\section*{Plug-flow bound and variance correction: a two-path NF$_3$ reactor}

\subsection*{1. Premises and conventions}

A model heated reactor receives a steady flow of dilute NF$_3$ in carrier gas. Temperature is uniform, volumetric flow is constant along each path, and NF$_3$ is destroyed by a first-order step with one rate constant $k>0$.

The penetration $p$ is the outlet NF$_3$ concentration divided by the inlet concentration; the destroyed fraction is $1-p$. Angle brackets denote an average over the outlet flow. The residence time $t$ has mean $\tau=\langle t\rangle$, variance $s^2=\langle(t-\tau)^2\rangle$ and relative spread $r=s/\tau$.

A single residence time has $s=0$. Two times are therefore the fewest that give a spread. Send half the flow through each of two plug-flow paths:
\begin{equation}
t_1=\tau-s,\qquad t_2=\tau+s,\qquad 0<s<\tau .
\end{equation}
For total volumetric flow $Q$ the gas volume is $Qt_1/2+Qt_2/2=Q\tau$. A single plug-flow reactor of mean time $\tau$ has the same volume, so the comparison below is at equal volume and equal flow.

\subsection*{2. Closed solution}

Along a path $dc/dt=-kc$, so the path transmits the fraction $e^{-kt_i}$. Mixing the two equal outlet flows gives
\begin{equation}
p=\tfrac12\left(e^{-k(\tau-s)}+e^{-k(\tau+s)}\right)=e^{-k\tau}\cosh(ks).
\label{eq:two}
\end{equation}
Since $\cosh(ks)>1$ for $ks>0$, the split reactor transmits more NF$_3$ than the plug-flow reactor. The early path gains more penetration than the late path loses.

Put $y=ks$. The logarithm is
\begin{equation}
\ln p=-k\tau+\ln\cosh y .
\label{eq:log}
\end{equation}
To bound the last term for $y\ge0$, start from $(\tanh y)'=1-\tanh^2y\le1$, which gives $0\le\tanh y\le y$. Hence $(\tanh y)'\ge1-y^2$, and integration gives $\tanh y\ge y-y^3/3$. A second integration yields
\begin{equation}
\frac{y^2}{2}-\frac{y^4}{12}\le\ln\cosh y\le\frac{y^2}{2}.
\label{eq:bracket}
\end{equation}
The variance term $k^2s^2/2$ thus overestimates $\ln p+k\tau$ by at most $k^4s^4/12$ in this model.

\subsection*{3. Numbers}

Take the spread $r=0.2$, that is 20 percent, with assumed model values $k=4\ \mathrm{s^{-1}}$ and $\tau=1\ \mathrm{s}$. Then $s=0.20\ \mathrm{s}$ and $ks=0.80$.

\begin{center}
\begin{tabular}{lcc}
 & $p$ & destroyed, percent\\ \hline
plug flow, $e^{-k\tau}$ & 0.0183 & 98.17\\
two paths, exact & 0.0245 & 97.55\\
variance formula & 0.0252 & 97.48
\end{tabular}
\end{center}

The spread multiplies the penetration by $\cosh(ks)=1.34$; the variance formula gives the factor $e^{k^2s^2/2}=1.38$. These are results of the model with its assumed $k$ and $\tau$.

\subsection*{4. General statement}

\textbf{Bound.} For any residence-time distribution with finite mean $\tau$, the path average is $p=\langle e^{-kt}\rangle$. The inequality $e^{-u}\ge1-u$, with $u=k(t-\tau)$, gives
\begin{equation}
p=e^{-k\tau}\left\langle e^{-k(t-\tau)}\right\rangle
\ge e^{-k\tau}\left(1-k\langle t-\tau\rangle\right)=e^{-k\tau}.
\label{eq:bound}
\end{equation}
Equality in $e^{-u}\ge1-u$ requires $u=0$. Equality in \eqref{eq:bound} therefore requires $t=\tau$ for all of the flow, apart from a part of zero weight: plug flow.

\textbf{Variance correction.} Write $t=\tau+sz$, so that $\langle z\rangle=0$ and $\langle z^2\rangle=1$. Let $\kappa_3=\langle(t-\tau)^3\rangle$ be the third cumulant. Hold the distribution of $z$ fixed, let $\langle e^{-yz}\rangle$ be finite in a neighbourhood of $y=0$, and let $y=ks\to0$. Then
\begin{equation}
\langle e^{-yz}\rangle=1+\frac{y^2}{2}-\frac{y^3}{6}\langle z^3\rangle+O(y^4),
\end{equation}
and the logarithm gives
\begin{equation}
\ln p=-k\tau+\frac{k^2s^2}{2}-\frac{k^3\kappa_3}{6}+O\!\left((ks)^4\right).
\label{eq:cum}
\end{equation}
The expansion parameter is $ks=r\,k\tau$. A distribution is narrow in the sense of \eqref{eq:cum} when $ks$ is small; a small $r$ does not ensure this if $k\tau$ is large.

\textbf{Comparison.} The equal split has $\kappa_3=0$, and
\begin{equation}
\ln\cosh y=\frac{y^2}{2}-\frac{y^4}{12}+O(y^6).
\end{equation}
Equation \eqref{eq:log} therefore reproduces the general variance term, and its first deviation is of fourth order.

\subsection*{5. Same mean and variance, unequal flows}

To make the third cumulant visible, send a fraction $w$ of the flow through the early path, with $0<w<1$, and choose
\begin{equation}
t_1=\tau-s\sqrt{\frac{1-w}{w}},\qquad
t_2=\tau+s\sqrt{\frac{w}{1-w}},\qquad t_1>0 .
\end{equation}
The deviations average to zero, and their squares average to $(1-w)s^2+ws^2=s^2$. The cubes give
\begin{equation}
\frac{\kappa_3}{s^3}=\frac{w^2-(1-w)^2}{\sqrt{w(1-w)}}=\frac{2w-1}{\sqrt{w(1-w)}} .
\end{equation}
The exact penetration is
\begin{equation}
p=e^{-k\tau}\left[w\,e^{ks\sqrt{(1-w)/w}}+(1-w)\,e^{-ks\sqrt{w/(1-w)}}\right].
\end{equation}
With $k$, $\tau$ and $s$ as before, and assumed fractions $w=0.2$ and $w=0.8$ beside the equal split:

\begin{center}
\begin{tabular}{ccccc}
$w$ & $\kappa_3/s^3$ & $\ln p+k\tau$, exact & through $\kappa_3$ & $p$, exact\\ \hline
0.2 & −1.50 & 0.423 & 0.448 & 0.0280\\
$1/2$ & 0 & 0.291 & 0.320 & 0.0245\\
0.8 & 1.50 & 0.210 & 0.192 & 0.0226
\end{tabular}
\end{center}

The variance term alone is 0.320 in all three rows. In both skewed rows the third-cumulant term brings the estimate closer to the exact value. A small early stream ($\kappa_3<0$) raises the penetration above that of the equal split; a small late stream ($\kappa_3>0$) lowers it. All three values remain above the plug-flow bound.

\subsection*{6. Residence time for a required penetration}

Return to the equal split. Fix $k$ and $r$, require $p=p_*$, and set $x=k\tau$, $L=-\ln p_*$. The exact condition and its variance approximation are
\begin{equation}
x-\ln\cosh(rx)=L,\qquad x-\frac{r^2x^2}{2}=L .
\end{equation}
For $2r^2L\le1$, the approximate root that tends to the plug-flow value $L$ as $r\to0$ is
\begin{equation}
x_{\mathrm q}=\frac{1-\sqrt{1-2r^2L}}{r^2}.
\end{equation}
The exact left side increases with $x$, since its derivative is $1-r\tanh(rx)>0$. By \eqref{eq:bracket} it is at least as large as the approximate left side. The exact root therefore does not exceed $x_{\mathrm q}$: for this symmetric model the variance formula gives a sufficient residence time.

For $p_*=0.01$ the required mean times are 1.15 s in plug flow, 1.26 s for two paths, and 1.28 s from the variance formula.

\subsection*{7. Large $ks$}

The identity
\begin{equation}
\ln\cosh y=y-\ln2+\ln\left(1+e^{-2y}\right)
\end{equation}
turns \eqref{eq:log} into $\ln p\to-k(\tau-s)-\ln2$ as $ks\to\infty$. Half the flow, on the early path, then sets the penetration. The truncated variance formula instead gives $p>1$ once $k\tau>2/r^2=50$, although $p=\langle e^{-kt}\rangle\le1$. The plug-flow bound \eqref{eq:bound} holds at every $ks$; the variance correction $k^2s^2/2$ is the leading term of $\ln p+k\tau$ at small $ks$, under the premises of \eqref{eq:cum}.

How does the equal split pass from the variance correction to control by the early path as $ks$ grows? The plot shows $\ln p+k\tau$ against $ks$ for the exact result and both approximations; these curves depend on $k$, $\tau$ and $s$ only through $ks$. The exact curve starts along the variance term, is still closer to it than to the early-path line at the worked value $ks=0.80$, and then bends over to join that line while the variance term keeps rising away.

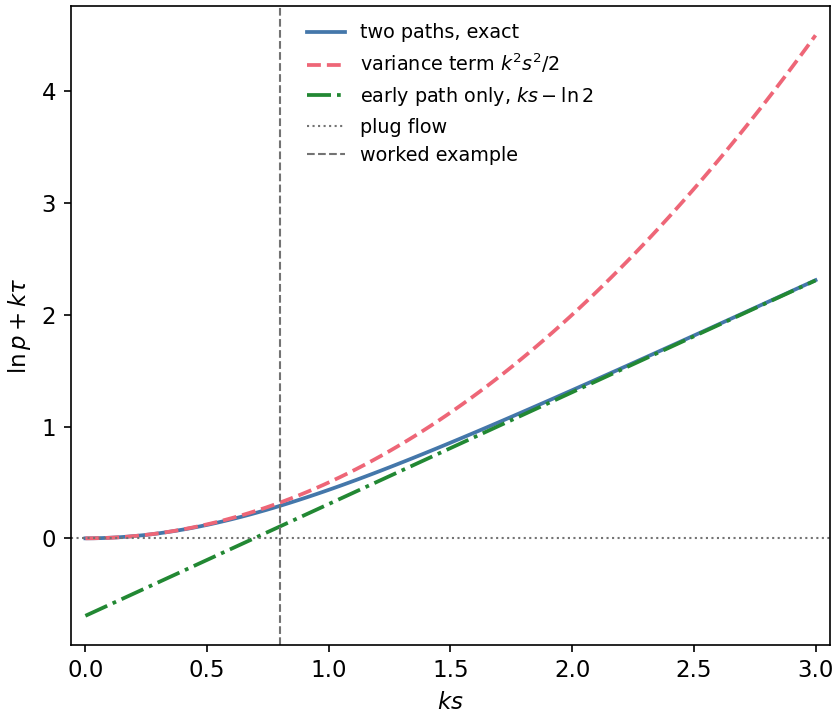

